Ion-energy window for etching hafnium silicate selectively over silicon

1. Setting and statement

I consider a flat film of hafnium silicate on silicon in a BCl₃ plasma, and I treat both solids as model materials. Index 1 denotes the silicate, which I also call the oxide, and index 2 denotes the silicon substrate. Ions of one species, with mass M, arrive at normal incidence with a single kinetic energy E and a flux Γ, counted per unit area and time. I hold Γ fixed when I vary E. The etch rate Rᵢ is the steady speed at which an exposed surface of material i recedes, counted positive for removal. The model contains no deposition and no etching without ions, so a rate is either positive or zero.

I define the selectivity as S = R₁/R₂ wherever R₂ > 0, with both rates taken at the same E and Γ. Each material has a threshold energy Eᵢ, and I take as a premise that the oxide has the lower one:

0 < E₁ < E₂.   (1)

All square roots are positive roots. The bracket [y]₊ stands for y when y > 0 and for zero otherwise. The rates in question are

Rᵢ = Aᵢ[√E − √Eᵢ]₊,   (2)

with positive constants A₁ and A₂. The statement I want to derive has three parts.

(a) For E ≤ E₁ neither material etches. For E₁ < E ≤ E₂ the oxide etches and the substrate does not. I call this interval the window.

(b) For E > E₂ both materials etch, and the selectivity is

S = (A₁/A₂)[1 + (√E₂ − √E₁)/(√E − √E₂)].   (3)

(c) Above E₂ the selectivity falls strictly monotonically with E. It grows without bound as E approaches E₂ from above, and it tends to A₁/A₂ as E → ∞, the premises being kept at every energy.

My first route starts from a law for the etch yield and proceeds by algebra. My second route starts from the equation of motion of one ion and counts removal events along its track, without using (2).

2. First route: algebra of the two rate laws

From yield to rate

By a unit of the solid I mean one formula unit of the silicate or one atom of the silicon, and I write nᵢ for the number of units per volume. The yield Yᵢ is the mean number of units removed per incident ion. The premise of this route is

Yᵢ = bᵢ[√E − √Eᵢ]₊,   (4)

where bᵢ is positive and independent of E. In a time dt a unit area receives Γ dt ions and loses ΓYᵢ dt units. A layer of thickness Rᵢ dt holds nᵢRᵢ dt units per unit area. Equating the two counts gives Rᵢ = ΓYᵢ/nᵢ, which is (2) with

Aᵢ = Γbᵢ/nᵢ.   (5)

To shorten the algebra I write u = √E, u₁ = √E₁ and u₂ = √E₂, and I define

K = A₁/A₂,   δ = u₂ − u₁.

The square root is strictly increasing, so every inequality between energies holds in the same direction between their roots. In particular (1) gives δ > 0.

The window

The two thresholds divide the energy axis into three ranges. For u ≤ u₁ both brackets in (2) vanish, and neither surface moves. For u₁ < u ≤ u₂ the oxide bracket is positive and the silicon bracket is zero, so that

R₁ = A₁(u − u₁) > 0,   R₂ = 0.

For u > u₂ both brackets are positive. The lower end of the window is excluded because the oxide rate vanishes at E₁. The upper end is included because the silicon rate still vanishes at E₂. This proves (a).

Inside the window the ratio S is not defined, since its denominator is zero. The oxide rate increases with u, so its largest value compatible with an unetched substrate is reached at E = E₂:

R* = A₁δ = A₁(√E₂ − √E₁).   (6)

The selectivity above the window

For u > u₂ I divide the two rates and obtain S = K(u − u₁)/(u − u₂). I then write the numerator as u − u₁ = (u − u₂) + δ and divide term by term:

S = K[1 + δ/(u − u₂)],   or   S − K = Kδ/(u − u₂).   (7)

Restoring the energies turns (7) into (3), which proves (b). Since K, δ and u − u₂ are all positive, S exceeds K at every finite energy above E₂.

Monotonic fall and the two limits

I take two energies above the window, with roots u″ > u′ > u₂, and subtract the corresponding values of (7):

S(u′) − S(u″) = Kδ(u″ − u′)/[(u′ − u₂)(u″ − u₂)].   (8)

Every factor on the right is positive, so the higher energy has the lower selectivity. The local slope follows from (7) and du/dE = 1/(2√E):

dS/dE = −Kδ/[2√E (√E − √E₂)²] < 0.   (9)

For the lower limit I use √E − √E₂ = (E − E₂)/(√E + √E₂), which turns (7) into

(E − E₂)(S − K) = Kδ(√E + √E₂).

The right side tends to 2Kδ√E₂ as E approaches E₂. The selectivity therefore diverges as a simple pole, with leading term 2Kδ√E₂/(E − E₂).

For the upper limit I multiply (7) by u and find u(S − K) = Kδ/(1 − u₂/u), which tends to Kδ. The excess S − K therefore vanishes with leading term Kδ/√E, and S tends to K = A₁/A₂ from above. This completes (c).

The energy allowed by a required selectivity

Suppose I require a selectivity of at least Sₘᵢₙ. If Sₘᵢₙ ≤ K, every energy above E₂ meets the requirement. If Sₘᵢₙ > K, then (7) shows that the requirement is equivalent to u − u₂ ≤ Kδ/(Sₘᵢₙ − K). Adding u₂ and squaring gives E ≤ Eₘₐₓ, with

Eₘₐₓ = [(Sₘᵢₙ√E₂ − K√E₁)/(Sₘᵢₙ − K)]².   (10)

Together with the window, the energies at which the oxide etches and R₁ ≥ SₘᵢₙR₂ form the interval E₁ < E ≤ Eₘₐₓ. As Sₘᵢₙ → ∞ this interval shrinks to the window itself.

For K < 1, setting Sₘᵢₙ = 1 in (10) gives the energy at which the two rates are equal, and above that energy the silicon etches faster than the oxide. For K ≥ 1 the oxide etches faster at every energy above E₁.

I can also eliminate the energy. From (7), u − u₁ = δ + Kδ/(S − K) = δS/(S − K), and multiplication by A₁ gives

R₁ = R* S/(S − K).   (11)

Leaving the window and accepting a finite selectivity S thus raises the oxide rate over R* by the factor S/(S − K).

3. Second route: counting events along the track of one ion

The mechanical model

I now set aside the yield law (4) and everything derived from it. In its place I adopt the following model premises.

First, an ion enters material i with the speed v₀ = √(2E/M) and moves along a straight line that lies within that material. It is slowed by a drag force of magnitude Mv/τᵢ, where v is its instantaneous speed and τᵢ is a constant damping time.

Second, as long as its kinetic energy exceeds Eᵢ, the ion triggers removal events with a constant cross-section σᵢ per unit of the solid. At or below Eᵢ it triggers none. The threshold speed is vᵢ = √(2Eᵢ/M), and (1) gives v₁ < v₂. I call the part of the track with v > vᵢ the active track.

Third, each event takes one unit out of the solid, wherever on the active track it occurs. The chemistry of the BCl₃ plasma enters through the values of σᵢ and Eᵢ.

Fourth, the ions act independently, and each one meets a solid in the same steady state.

The motion

With t measured from the moment of entry, Newton's second law reads

M dv/dt = −Mv/τᵢ.   (12)

Integrating once for the speed and once more for the distance x travelled, I get

v(t) = v₀ exp(−t/τᵢ),   x(t) = v₀τᵢ[1 − exp(−t/τᵢ)].   (13)

The speed decreases throughout the motion. Eliminating the exponential between the two expressions gives x = τᵢ(v₀ − v). The length of track on which the speed drops from a value v″ to a lower value v′ is therefore

L = τᵢ(v″ − v′).   (14)

The entry speed does not appear in (14). An ion that has slowed to a given speed covers the same remaining track as an ion that entered with that speed.

The volume removed by one ion

On an element dx of the active track, the mean number of events equals the number of units in a tube of cross-section σᵢ and length dx, namely nᵢσᵢ dx. Each event removes the volume 1/nᵢ, so the density cancels and the element removes the volume σᵢ dx. If ℓᵢ is the length of the active track, the mean volume removed per ion and the resulting rate are

Vᵢ = σᵢℓᵢ,   Rᵢ = ΓVᵢ.   (15)

The flux is the same on both materials, so the selectivity is the ratio V₁/V₂ of two volumes, each belonging to a single ion.

The window from the threshold speeds

An ion that enters silicon with v₀ ≤ v₂ never has a speed above v₂, because its speed decreases from the start. Its active track has zero length, and it removes no silicon. An ion that enters the oxide with v₀ > v₁ stays above threshold, by (13), for the positive time τ₁ ln(v₀/v₁), and it removes a positive volume. With v₀ ≤ v₁ it is inactive in both materials.

The oxide is thus removed while the silicon is left in place for v₁ < v₀ ≤ v₂. Multiplying the squares of these speeds by M/2 gives E₁ < E ≤ E₂, and I have (a) again.

Cutting the oxide track in two

Now let v₀ > v₂. I cut the active track in the oxide at the point where the speed passes through v₂, the threshold speed of the other material. On the fast piece the speed drops from v₀ to v₂, and I call the volume removed there P. On the slow piece it drops from v₂ to v₁, and I call that volume Q. The whole active track in silicon spans the same speeds as the fast piece. Equations (14) and (15) give

P = σ₁τ₁(v₀ − v₂),
Q = σ₁τ₁(v₂ − v₁),
V₂ = σ₂τ₂(v₀ − v₂).   (16)

The fast piece and the silicon track remove volumes in the fixed proportion

κ = P/V₂ = σ₁τ₁/(σ₂τ₂),

whatever the entry speed. The slow piece has no counterpart in silicon, and its volume Q does not depend on the entry speed. Since V₁ = P + Q, the selectivity is

S = (P/V₂)(1 + Q/P) = κ[1 + (v₂ − v₁)/(v₀ − v₂)].   (17)

Each speed in the last fraction is √(2/M) times the root of the corresponding energy. This common factor cancels, and I am left with

S = κ[1 + (√E₂ − √E₁)/(√E − √E₂)].

This has the form (3), with κ as its prefactor. The second term in the bracket is the volume removed on the slow piece divided by the volume removed on the fast piece.

Monotonic fall as repeated averaging

I raise the entry speed from v′ to v″, both above v₂. By the property noted after (14), each track keeps its former length and gains a new initial piece on which the speed drops from v″ to v′. In silicon this piece removes the extra volume W = σ₂τ₂(v″ − v′), and in the oxide it removes κW. If V₁, V₂ and S′ = V₁/V₂ belong to the speed v′, the new selectivity is

S″ = (V₁ + κW)/(V₂ + W) = [V₂/(V₂ + W)] S′ + [W/(V₂ + W)] κ.   (18)

The two weights are positive and add up to one, so S″ is a weighted mean of S′ and κ. The old value S′ = κ + Q/V₂ exceeds κ because Q is positive. Hence κ < S″ < S′, and any increase of the entry speed lowers the selectivity.

As v″ grows without bound, so does W. The weight of S′ in (18) then goes to zero, and S″ tends to κ. At the other end, as v₀ approaches v₂ from above, V₂ goes to zero while Q stays fixed, and S = κ + Q/V₂ diverges.

Identifying the constants

It remains to connect κ with the rates. By (14) the active length is ℓᵢ = τᵢ[v₀ − vᵢ]₊. Inserting it in (15) and expressing the speeds through the energies, I find

Rᵢ = Aᵢ[√E − √Eᵢ]₊   with   Aᵢ = Γσᵢτᵢ√(2/M).   (19)

On this route the rate law (2) is a result. The ratio of the two coefficients in (19) is A₁/A₂ = σ₁τ₁/(σ₂τ₂) = κ. With this identification, (17) proves (b) and the averaging argument proves (c).

4. The two routes on one model system

I take Cl⁺ as the model ion, with M = 35 amu, and an assumed flux of 10¹⁶ cm⁻² s⁻¹. For the model silicate I assume E₁ = 20 eV, σ₁ = 3 × 10⁻¹⁷ cm² and τ₁ = 40 fs. For the model silicon I assume E₂ = 40 eV, σ₂ = 4 × 10⁻¹⁷ cm² and τ₂ = 60 fs. All the numbers below belong to this model.

Equation (19) gives A₁ = 0.0282 nm/(s·√eV) and A₂ = 0.0564 nm/(s·√eV), so that K = 0.500. The window is 20 eV < E ≤ 40 eV, and δ = 1.85 √eV. By (6), the largest oxide rate within the window is R* = 0.0522 nm/s.

For the first route I evaluate (2) and (3) with these coefficients. For the second I integrate the speed (13) numerically over the time spent above threshold,

ℓᵢ = ∫ v(t) dt,   from t = 0 to t = τᵢ ln(v₀/vᵢ),   (20)

and form the ratio σ₁ℓ₁/(σ₂ℓ₂).

E (eV) | R₁ (nm/s) | R₂ (nm/s) | S from (3) | S from the tracks
30 | 0.0283 | 0 | not defined | not defined
40 | 0.0522 | 0 | not defined | not defined
45 | 0.0630 | 0.0216 | 2.91 | 2.91
60 | 0.0922 | 0.0801 | 1.15 | 1.15
100 | 0.156 | 0.207 | 0.752 | 0.752
200 | 0.272 | 0.441 | 0.618 | 0.618

The last two columns agree, and their entries decrease while remaining above K. At 100 eV the fast piece of the oxide track is 0.345 nm long, the slow piece is 0.174 nm long, and the active track in silicon is 0.518 nm long. The bracket in (17) is then 1 + Q/P = 1.50.

For a required selectivity of 5, equation (10) gives Eₘₐₓ = 42.6 eV. By (11), the oxide rate at that energy is 1.11 times R*. Because K < 1 in this model, the two rates become equal at a finite energy, which (10) places at 66.9 eV.

The two rate laws (2) produce both the window and this crossing, as I show by plotting them against the ion energy for the model coefficients and the fixed flux of 10¹⁶ cm⁻² s⁻¹. The oxide starts to etch at E₁ = 20 eV and reaches R* = 0.0522 nm/s at E₂ = 40 eV, while the silicon rate is still zero. Above E₂ the silicon rate rises more steeply and overtakes the oxide rate at 66.9 eV, where S = 1.

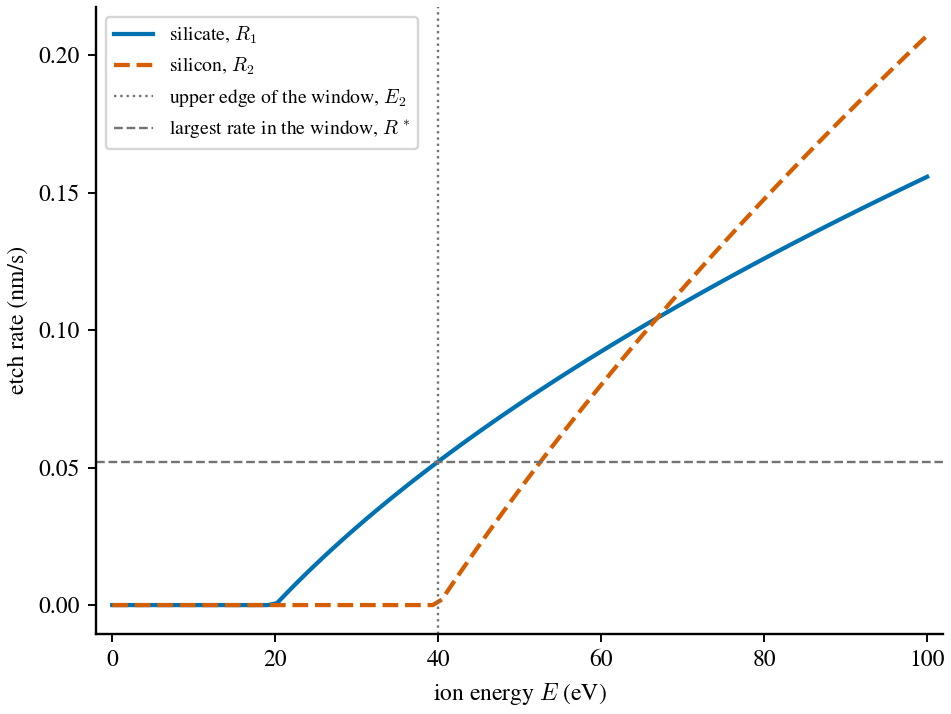

5. What each route assumes

Premises shared by both routes

Both routes take the order of the thresholds in (1) as given, and the direction of the result rests on it. The division leading to (7) holds for either sign of δ, provided E lies above both thresholds. If E₁ = E₂, then δ = 0, the window is empty, and S = K wherever the materials etch. If E₁ > E₂, the silicon etches for E₂ < E ≤ E₁ while the oxide does not. Above E₁ the difference (8) is then negative, and S rises towards K from below.

Both routes assume that the two surfaces receive the same flux. I also held that flux fixed, but parts (a) to (c) do not need this. By (5) or (19), a positive flux Γ(E) multiplies both rates alike, leaves their zeros in place and cancels from S. The statement that R* is the largest rate in the window, and the relation (11), were derived with Γ fixed.

Both routes assume a single ion energy. To see what this premise contributes, I let independently acting ions arrive with a normalised energy distribution p(E), so that the mean rates are

⟨Rᵢ⟩ = Aᵢ ∫ p(E)[√E − √Eᵢ]₊ dE.   (21)

The integrand is nonnegative, and the bracket is positive above Eᵢ. The mean rate therefore vanishes if and only if the distribution has no weight above Eᵢ. The condition for an unetched substrate thus applies to the upper edge of the distribution.

For a uniform distribution between Ē − w and Ē + w, with 0 < w ≤ E₁/2, the window for the mean energy Ē becomes E₁ − w < Ē ≤ E₂ − w. It keeps its width and moves down by w. At Ē = E₂ half of the ions lie above the silicon threshold, and (21) gives

⟨R₂⟩ = (A₂/(2w)) {(2/3)[(E₂ + w)^(3/2) − E₂^(3/2)] − w√E₂}.   (22)

With an assumed half-width w = 5 eV, the window of my model runs from 15 eV to 35 eV in mean energy. At Ē = 40 eV the silicon then etches at 0.00546 nm/s.

Premises of the first route

The first route assumes the yield law (4) for both materials: a sharp threshold, zero yield below it, and a yield linear in √E above it. It also assumes that bᵢ, nᵢ and Eᵢ do not change with the ion energy, with time or with the remaining film thickness. It makes no assumption about the motion of the ion or the mechanism of removal. Its conclusions therefore hold for any mechanism that satisfies (4).

These premises enter at different steps. Part (a) uses the fact that each yield is zero up to its threshold and positive beyond it. Part (b) uses the square-root form at the energy considered. The monotonic fall holds on any interval above E₂ on which (4) holds, and the limit A₁/A₂ uses (4) at arbitrarily high energy.

Premises of the second route

The second route assumes a straight track within one material, a drag proportional to speed, a constant cross-section above a sharp threshold, the removal of one unit per event, and independent ions in an unchanging solid.

The confinement of the track to one material is used for the lengths in (16). The protection of the substrate does not depend on it. An ion with E ≤ E₂ that crosses a thin remnant of oxide loses energy on the way, so it reaches the silicon below threshold and removes none.

To isolate the role of the drag law, I let ε be the instantaneous kinetic energy and allow a general positive drag force Fᵢ(ε) and a general cross-section σᵢ(ε), both continuous above threshold. The work done against the drag gives dε/dx = −Fᵢ(ε). The count that led to (15) now yields, for E > Eᵢ,

Rᵢ = Γ ∫ [σᵢ(ε)/Fᵢ(ε)] dε,   from ε = Eᵢ to ε = E.   (23)

This rate is positive for any positive cross-section, and the rate below threshold is still zero. Part (a) is therefore independent of the drag law.

Next I keep the cross-sections constant and let the two forces share one shape, Fᵢ(ε) = f(ε)/cᵢ, with positive constants cᵢ. I write G(E′, E″) for the integral of 1/f(ε) from E′ to E″. Cutting the oxide track at E₂ as before gives

S = κ[1 + G(E₁, E₂)/G(E₂, E)],   κ = σ₁c₁/(σ₂c₂).   (24)

The numerator G(E₁, E₂) is fixed and the denominator G(E₂, E) increases with E. The monotonic fall thus holds for every common shape f. The limit equals κ if and only if G(E₂, E) diverges as E → ∞.

The linear drag of (12) corresponds to f = √ε and cᵢ = τᵢ/√(2M). Then G(E′, E″) = 2(√E″ − √E′), the denominator diverges, and (24) reduces to (3). A constant f gives S = κ[1 + (E₂ − E₁)/(E − E₂)], with the same window and the same limit but a different curve. The choice f = ε^(3/2) gives G(E′, E″) = 2(1/√E′ − 1/√E″), which stays bounded, and S falls to κ√(E₂/E₁), a value above κ.

How the two sets of premises are related

By (19), the premises of the second route imply the premise (4) of the first, with bᵢ = nᵢσᵢτᵢ√(2/M). To examine the converse, I equate (23) with (2) at fixed Γ and differentiate with respect to E. Above threshold this gives

σᵢ(E)/Fᵢ(E) = Aᵢ/(2Γ√E).   (25)

The rate law therefore fixes the ratio of cross-section to drag force. If the cross-section is constant, (25) requires a force proportional to √E, which is the linear drag I used. A constant force with a cross-section proportional to 1/√E satisfies (25) as well and gives the same rates. The premises of the second route are thus sufficient for those of the first but not necessary, and every track model that obeys (23) and (25) with E₁ < E₂ has the window E₁ < E ≤ E₂ and the selectivity (3).